Sigma-hole anisotropy in a minimal sp basis: a question of response

A model etch-gas molecule X–Br meets a water molecule. The water approaches the bromine along the extension of the X–Br bond (the axis, θ = 0) or at right angles to it (the equator, θ = 90°). Let W be the energy at the equator minus the energy on the axis, at the same Br–O distance R. A positive W favours the axis, the direction of a halogen bond. How does W respond when one parameter of an MNDO-type model (modified neglect of diatomic overlap) is changed?

Premises

Charges are in units of e, and K = e/(4πε₀).

Bromine has a core of charge 7 and one s and three p Slater orbitals with principal quantum number n = 4. The s orbital and the two pπ orbitals hold two electrons each. The pσ orbital, which points along the bond, holds 2 − d. The population deficit d thus gives the atom a net charge d − 1.

The density matrix is frozen and is diagonal in these orbitals. It has no elements between the molecules, so intermolecular resonance and exchange terms vanish. The group X is left out of the sums, and the results are the bromine atom's contribution.

Water is reduced to two spherical sites on a line through the bromine nucleus. The oxygen carries −Q at distance R, and the merged hydrogens carry +Q at R + b.

Step 1: the deficit makes a quadrupole

A Slater orbital of exponent ζ has a radial density proportional to r²ⁿ exp(−2ζr), so ⟨r²⟩ = (2n + 1)(2n + 2)/(4ζ²). Define the length D₂ by

D₂² = ⟨r²⟩/5 = (2n + 1)(2n + 2)/(20ζ²).   (1)

In the multipole expansion, a unit charge cloud has the quadrupole potential K⟨r²P₂⟩/R³. Here P₂ is the second Legendre polynomial of the cosine of the angle from the line of sight. For a p orbital, P₂ averages to 2/5 when the orbital points along that line and to −1/5 when it lies across it. Missing electrons count as positive charge, so far from the atom the deficit contributes

+2KdD₂²/R³ on the axis,   −KdD₂²/R³ at the equator.   (2)

The positive lobe on the axis is the source of the sigma hole, a cap of positive potential beyond the halogen.

Step 2: the additive terms weaken it

MNDO represents a p density by a unit monopole and a linear quadrupole. The quadrupole has weights 1/4, −1/2 and 1/4 at positions −2D₂, 0 and +2D₂ along the orbital. The Coulomb factor 1/R is replaced by

g(R, a) = 1/√(R² + a²),

where a is the sum of the additive terms of the two interacting multipoles. We write a for the bromine quadrupole with a water site, and aₘ for the bromine monopole or core with a water site.

Summing over the three weights gives A for an orbital along the line to the site and B for one across it:

A = [g(R − 2D₂, a) + g(R + 2D₂, a)]/4 − g(R, a)/2,
B = [g(√(R² + 4D₂²), a) − g(R, a)]/2.   (3)

To second order in D₂,

A ≈ D₂²(2R² − a²)/(R² + a²)^(5/2),
B ≈ −D₂²/(R² + a²)^(3/2).   (4)

With a = 0, KdA and KdB reproduce (2). For a > 0 and 2R² > a², both expressions in (4) keep their signs and shrink in magnitude.

Step 3: the interaction energy

Resolve each p orbital along and across the line to the site. The cross terms vanish by reflection symmetry. The pσ orbital then gives A cos²θ + B sin²θ, and a full p shell gives 2(A + 2B) at any angle. The potential is

V(R, θ) = K[(d − 1)g(R, aₘ) − 2(A + 2B) + d(A cos²θ + B sin²θ)].   (5)

The Coulomb part of the core repulsion is already in (5). We keep the remaining exponential part of the MNDO core term for the Br–O pair, with core charges 7 and 6 and one exponent α for both atoms:

C(R) = 2·7·6 eK g(R, aₘ) exp(−αR).   (6)

The interaction energy is U = eQ[V(R + b, θ) − V(R, θ)] + C(R). Terms without θ cancel between equator and axis. With F = A − B,

W = eKQd[F(R) − F(R + b)].   (7)

Step 4: a scaling rule

Equation (4) gives F ≈ 3D₂²R²/(R² + a²)^(5/2). Replace the difference in (7) by −b times the slope at the midpoint x = R + b/2:

W ≈ 3eKQdD₂²b · x(3x² − 2a²)/(x² + a²)^(7/2).   (8)

Logarithmic derivatives of (8) give the rule for small changes:

W ∝ d · ζ⁻² · a^(−s) · x^(s − 4),
s = 4a²/(3x² − 2a²) + 7a²/(x² + a²).   (9)

For 3x² > 2a², the estimate (8) and the exponent s are both positive.

The reference case

Take R = 3.0 Å. The assumed model parameters are d = 1.0, ζ = 4.0 Å⁻¹, a = 1.0 Å, aₘ = 1.0 Å, α = 3.0 Å⁻¹, Q = 0.6 and b = 0.6 Å. All numbers below belong to this model.

Equation (1) gives D₂ = 0.530 Å. The far-field formula (2) gives 0.300 V on the axis and −0.150 V at the equator. The MNDO terms KdA and KdB are smaller in magnitude, at 0.234 V and −0.118 V.

The core term is C = 47.2 meV. Equation (7) gives W = 78.9 meV, against 76.4 meV from the estimate (8). The exponent s is 0.719.

Predictions by reasoning

In changes 1 to 5, one quantity is multiplied by 1.1 and the rest are held fixed.

1. Larger deficit d, as when X draws more charge from bromine. The quadrupole is proportional to d, so W rises by the same factor. The added net charge is spherical and drops out.

2. Larger exponent ζ. The orbital contracts and its quadrupole falls as ζ⁻², so W is multiplied by about 0.826.

3. Larger distance R. The midpoint moves from 3.30 Å to 3.60 Å. W falls as x to the power −3.28, giving a factor of about 0.752.

4. Larger additive term a. The Coulomb factor is smoothed further, and W falls as a^(−s), giving a factor of about 0.934.

5. Larger core exponent α. The repulsion weakens equally in all directions, so W does not change.

6. An angular core term. Replace C(R) by C(R + δ cos²θ), with an assumed δ = 0.1 Å. Each contour of the repulsion now lies closer to the nucleus by δ on the axis and stays put at the equator. This shape is called polar flattening. W gains C(R) − C(R + δ), or about C(R)[1 − exp(−αδ)] if the change in g is dropped.

Results by calculation

The last column uses the full expressions (3), (5) and (6).

Change | Predicted change in W | Calculated change in W
1. Larger d | +10.0 % | +10.0 %
2. Larger ζ | -17.4 % | -17.6 %
3. Larger R | -24.8 % | -24.9 %
4. Larger a | -6.6 % | -8.6 %
5. Larger α | 0 | 0
6. Flattened core | +15.5 % | +16.8 %

Each predicted sign is confirmed. The largest gap between the columns is 2.0 percentage points.

Which quantity moves $W$ most, and do the trends hold beyond a single step? The plot shows $W$ from the full expressions as one of $d$, $\zeta$, $R$, $a$ and $\alpha$ is multiplied by a variable factor, with the rest held at their reference values, so that all curves meet at 78.9 meV. Across the range, $W$ rises in proportion to $d$, ignores $\alpha$, and falls most steeply with $R$, less with $\zeta$ and least with $a$, for which the scaling rule $a^{-s}$, also drawn, understates the fall as $a$ grows.

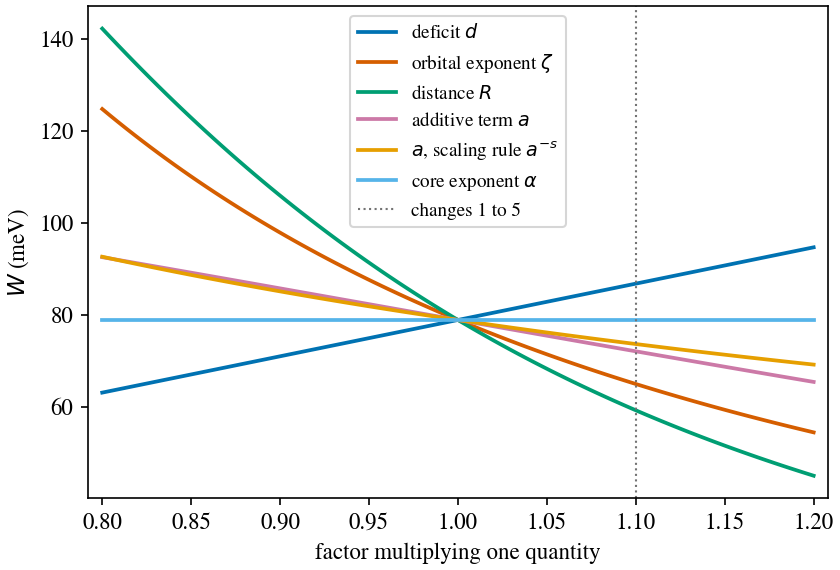

Two consequences

A preference for the axis does not imply a positive potential there. Setting (5) to zero at θ = 0 gives the threshold deficit

d* = [g(R, aₘ) + 2(A + 2B)]/[g(R, aₘ) + A] = 0.950.

Lowering d from 1.0 to 0.9 crosses this threshold. The total potential on the axis goes from +0.239 V to −0.240 V, because the negative net charge outweighs the quadrupole. W nevertheless stays positive, at 71.0 meV.

Pair-specific and angular corrections do different jobs. Change 5 lowers U by 28.0 meV on the axis and at the equator alike. Any Br–O correction that depends on R alone cancels from W in the same way: it can adjust the strength of the halogen bond, but the contours of the core repulsion remain spheres. The sp basis therefore supplies the electrostatic anisotropy, while polar flattening of the core repulsion requires a term that depends on θ, as in change 6.